# How a copper monolayer nucleus on ruthenium responds to changed plating conditions

## The question

A circular copper island, one atom high, nucleates on ruthenium from a solution of Cu²⁺ at 298 K. The cathodic overpotential is 10 mV. How do the critical radius and the nucleation barrier respond to each of these changes, made one at a time from the same starting state?

1. The electrode potential is made more negative, so that the overpotential becomes 20 mV.
2. An additive at the island edge lowers the step energy from an assumed 0.5 to 0.4 eV/nm.
3. A surface treatment lowers the energy of the ruthenium–electrolyte interface by 0.4 eV/nm².
4. The electrode potential is made more positive, so that the overpotential becomes −4 mV.
5. The Cu²⁺ activity is multiplied by 2 at fixed electrode potential.

The starting state is a model with three assumed parameters: an area per copper atom $s$ = 0.06 nm², a step energy $\epsilon$ = 0.5 eV/nm, and an excess interfacial energy $\Delta\sigma$ = −0.3 eV/nm². The numerical results belong to this model.

## The model and its result

The overpotential is signed: $\eta = E_\mathrm{eq} - E$, where $E$ is the electrode potential and $E_\mathrm{eq}$ is the equilibrium potential of bulk copper in the same solution. Positive $\eta$ favors deposition of bulk copper. Each ion takes up $z=2$ electrons, and $e$ is the positive elementary charge.

Covering ruthenium with copper replaces one interface by two. The excess interfacial energy per area is therefore

$$\Delta\sigma=\sigma_\mathrm{Cu/el}+\sigma_\mathrm{Ru/Cu}-\sigma_\mathrm{Ru/el},$$

where "el" denotes the electrolyte. An island of radius $r$ contains $N=\pi r^2/s$ atoms. Its work of formation at constant temperature, pressure and electrode potential is

$$W(r)=2\pi r\epsilon+\pi r^2\Delta\sigma-\frac{\pi r^2}{s}ze\eta
=2\pi r\epsilon-\frac{\pi r^2}{s}D,\qquad D=ze\eta-s\,\Delta\sigma .$$

$D$ is the net driving energy per atom. The premises are a circular island and values of $s$, $\epsilon$ and $\Delta\sigma$ that do not depend on $r$ or $\eta$.

Setting $dW/dr=2\pi\epsilon-2\pi rD/s$ to zero gives, for $D>0$,

$$r^*=\frac{s\epsilon}{ze\eta-s\,\Delta\sigma},\qquad
W^*=\frac{\pi s\epsilon^2}{ze\eta-s\,\Delta\sigma}.$$

The second derivative, $-2\pi D/s$, is negative, so this point is a maximum. For $D\le 0$ the slope $dW/dr$ is positive at every radius, and there is no critical nucleus.

## Prediction by reasoning

At fixed $s$, comparison with the starting state (subscript 0) gives

$$\frac{r^*}{r_0^*}=\frac{\epsilon}{\epsilon_0}\,\frac{D_0}{D},\qquad
\frac{W^*}{W_0^*}=\left(\frac{\epsilon}{\epsilon_0}\right)^2\frac{D_0}{D}.$$

Each prediction thus needs two questions: does the change act on the edge or on the driving energy, and by what factor?

**Change 1: higher overpotential.** The driving energy rises, so radius and barrier fall. Doubling $\eta$ doubles the electrical part $ze\eta$ but leaves $-s\,\Delta\sigma$ as it was. Since that second part is positive here, $D$ less than doubles. Radius and barrier therefore fall by less than half.

**Change 2: lower step energy.** The edge costs less, while $D$ stays fixed. The radius falls in proportion to $\epsilon$ and the barrier in proportion to $\epsilon^2$. The barrier responds more strongly than the radius.

**Change 3: lower ruthenium–electrolyte energy.** This energy enters $\Delta\sigma$ with a minus sign. Lowering it makes the bare substrate less costly, so covering it brings less gain. With the other interfacial energies and $\epsilon$ fixed, $\Delta\sigma$ rises by the full 0.4 eV/nm² and becomes positive. $D$ falls, and both radius and barrier rise.

**Change 4: negative overpotential.** Transfer of an ion into bulk copper now costs free energy. The island can still grow if the interfacial gain $-s\,\Delta\sigma$ exceeds that cost. The limit $D=0$ lies at

$$\eta_\mathrm{lim}=\frac{s\,\Delta\sigma}{ze},$$

which is −9 mV for the starting parameters. The new overpotential lies above this limit, so a critical nucleus exists, but it is larger and its barrier is higher.

**Change 5: higher Cu²⁺ activity.** The Nernst equation raises $E_\mathrm{eq}$ by $(k_BT/ze)\ln 2$ when the activity doubles. At fixed $E$, $\eta$ rises by the same amount. Hence $D$ rises by $k_BT\ln 2$, and radius and barrier fall. If $\eta$ were held fixed instead, with $\epsilon$ and $\Delta\sigma$ unchanged, neither would respond.

## Prediction by calculation

In the starting state, the electrical part is $ze\eta$ = 20 meV and the interfacial part is $-s\,\Delta\sigma$ = 18 meV. Their sum is $D_0$ = 38 meV. The result then gives $r_0^*$ = 0.789 nm and $W_0^*$ = 1.24 eV. The critical island contains $N_0^*=\pi r_0^{*2}/s$ = 32.6 atoms in this continuum count.

The changed driving energies are:

- Change 1: $D$ = 58 meV, from the new value of $\eta$.
- Change 2: $D=D_0$; the new value of $\epsilon$ enters the numerator.
- Change 3: $D$ = 14 meV, from $\Delta\sigma$ = 0.100 eV/nm².
- Change 4: $D$ = 10 meV, from the negative value of $\eta$.
- Change 5: $D$ = 55.8 meV, after an increase of 17.8 meV.

The last column of the table translates the barrier into the Boltzmann factor $B=\exp(-W^*/k_BT)$. It lists $\log_{10}(B/B_0)$, so a value of 1 means a tenfold increase.

| State | $r^*$ (nm) | $W^*$ (eV) | $W^*/W_0^*$ | $\log_{10}(B/B_0)$ |
|---|---:|---:|---:|---:|
| Start | 0.789 | 1.24 | 1 | 0 |
| 1. Higher $\eta$ | 0.517 | 0.812 | 0.655 | 7.2 |
| 2. Lower $\epsilon$ | 0.632 | 0.794 | 0.640 | 7.6 |
| 3. Higher $\Delta\sigma$ | 2.14 | 3.37 | 2.71 | -36.0 |
| 4. Negative $\eta$ | 3 | 4.71 | 3.80 | -58.7 |
| 5. Higher activity | 0.538 | 0.845 | 0.681 | 6.7 |

All five signs agree with the reasoning. If the kinetic prefactor is unchanged, the last column is also the change in the logarithm of the nucleation rate.

## Small changes and finite changes

Differentiating the barrier gives two compact slopes:

$$\frac{\partial W^*}{\partial\eta}=-zeN^*,\qquad
\frac{\partial W^*}{\partial(\Delta\sigma)}=\pi r^{*2}.$$

The overpotential acts through the charge transferred in forming the critical island, and the interfacial energy acts through the island's area. A large critical island is therefore more sensitive to both.

For change 1, the initial slope times the added overpotential predicts a barrier change of −0.653 eV. The full result gives −0.428 eV. The linear estimate overstates the fall because $N^*$ shrinks as $\eta$ rises. For a finite change, the ratio $D_0/D$ accounts for this shrinkage.

The full barrier curve lies above the linear estimate on both sides of the starting overpotential, and the gap is widest at negative $\eta$. Both curves show $W^*$ against $\eta$ with $s$ = 0.06 nm², $\epsilon$ = 0.5 eV/nm and $\Delta\sigma$ = −0.3 eV/nm² held fixed; the straight line is the tangent at $\eta$ = 10 mV.

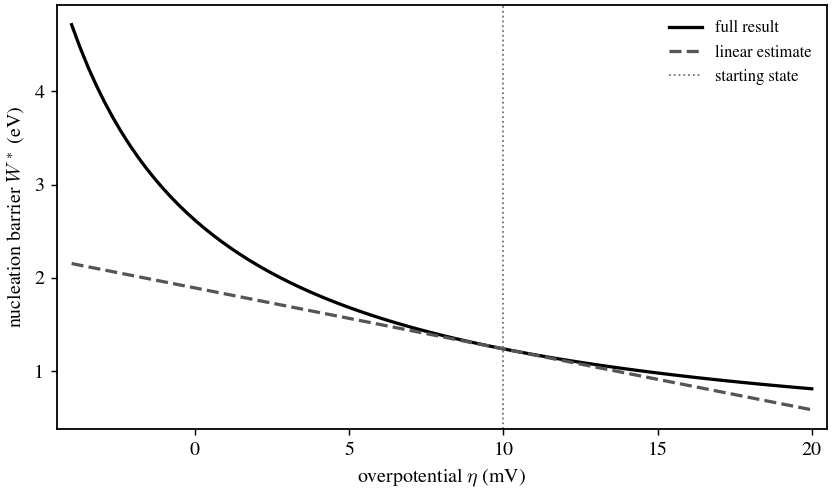

